# Does more oxygen drive out both hydrogen donors?

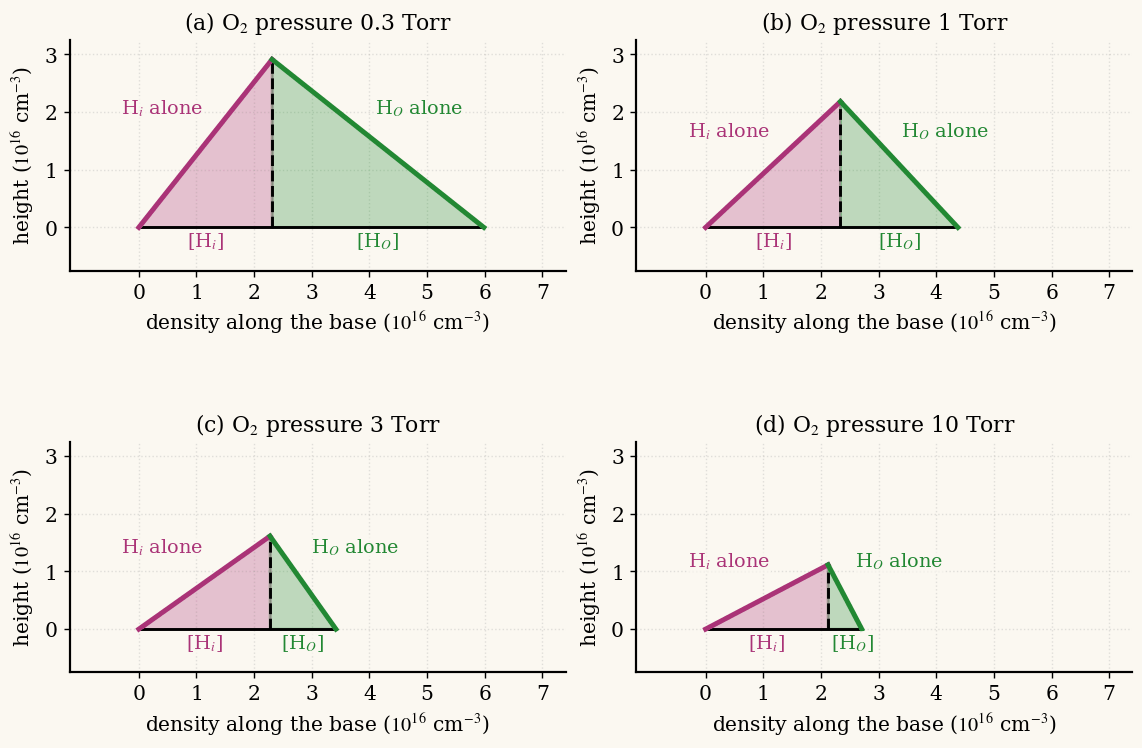

**The claim:** "Both kinds of hydrogen donor release O₂ when they form from water vapour. Raising the oxygen pressure must therefore thin out both."

The triangles come from an equilibrium model of an oxide semiconductor, similar to amorphous In-Ga-Zn-O, at 673 K and a fixed water pressure of 10 Torr. Hydrogen sits either between the atoms (H$_i$) or on an oxygen site (H$_O$), and each donor gives one electron. The whole base is therefore the electron density $n$. Each sloping side has the length that $n$ would have if that donor were alone.

## Follow the dashed line

From (a) to (c) the oxygen pressure rises tenfold. The green part of the base shrinks strongly, as claimed. Now compare where the dashed line meets the base in these two panels: that position is the density of H$_i$.

The pink sloping side does get shorter, so H$_i$ alone would obey the claim. What protects it here is the loss of its partner. Forming H$_i$ releases an electron and a quarter of an O₂ molecule, so mass action fixes a product:

$$[\mathrm H_i]\,n \propto P^{-1/4},$$

where $P$ is the oxygen pressure. A tenfold rise in $P$ multiplies this product by $10^{-1/4}\approx0.56$. Meanwhile the base shrinks from about 6.0 to 3.4, a factor of 0.57. The fall in $n$ uses up almost the entire change, leaving hardly any for [H$_i$]. With fewer electrons from H$_O$, each new H$_i$ costs less to form.

Only in (d), where little H$_O$ is left to lose, has the dashed line clearly moved left.

## Estimate the pressure of equal shares

At what oxygen pressure $P_x$ would the dashed line cut the base in half? No panel shows it, but one panel is enough to find it. Forming H$_O$ releases half an O₂ molecule more than forming H$_i$, so

$$\frac{[\mathrm H_O]}{[\mathrm H_i]}=\left(\frac{P_x}{P}\right)^{1/2}
\quad\Rightarrow\quad
P_x=P\left(\frac{[\mathrm H_O]}{[\mathrm H_i]}\right)^2.$$

Read the green and pink base lengths in (c), square their ratio and multiply by 3 Torr. Your result should lie between the pressures of (a) and (b), because the longer part of the base changes colour between them. It should also be much nearer to (b), whose two parts are almost equal.

This pressure depends on the formation energies chosen for the model, so it isn't a prediction for a real film. Within the model it has a second meaning: at $P_x$, $n$ falls locally as $P^{-1/4}$, exactly cancelling the change in the product. There [H$_i$] reaches its maximum. Below $P_x$, adding oxygen slightly *raises* the density of H$_i$.